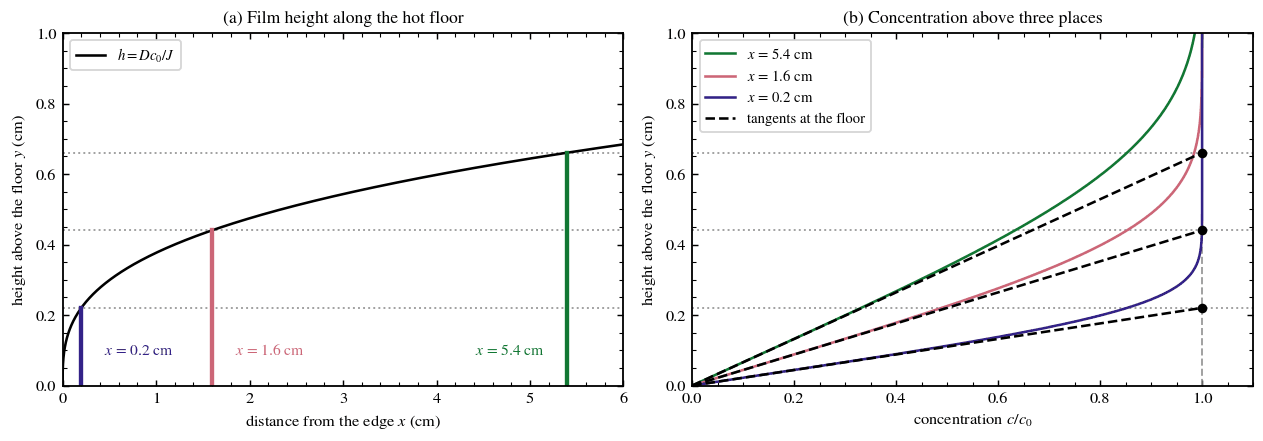

Gas carrying a dilute precursor flows over a hot floor that absorbs every precursor molecule reaching it beyond the edge $x=0$. In this model the gas extends upwards without limit, its speed is $\gamma y$ with $\gamma=300\ \mathrm{s^{-1}}$, and diffusion along the flow is neglected.

In (b), follow each dashed tangent from the floor to its black dot, where it reaches the inlet concentration $c_0$. The dot's height $h$ is the thickness of a stagnant film that would pass the same flux, $J=Dc_0/h$, where $D$ is the diffusivity. From the floor upwards, the dots climb in equal steps, yet their distances from the edge in (a) stand as $1:8:27$. Hence $h\propto x^{1/3}$.

The cube comes from the shear. Gas at height $h$ has had a time $x/(\gamma h)$ over the floor, and diffusion spreads depletion so that $h^2\sim Dx/(\gamma h)$. Thus

$$h^3\propto\frac{Dx}{\gamma}.$$

Now use the law at a new shear rate. What $\gamma$ would give the green position the flux now found at the pink one, with $D$ and $c_0$ unchanged? Take the ratio of their dot heights and cube it: $\gamma$ must rise to about $1000\ \mathrm{s^{-1}}$. Since $x/\gamma$ then matches, the entire green profile falls onto the pink curve.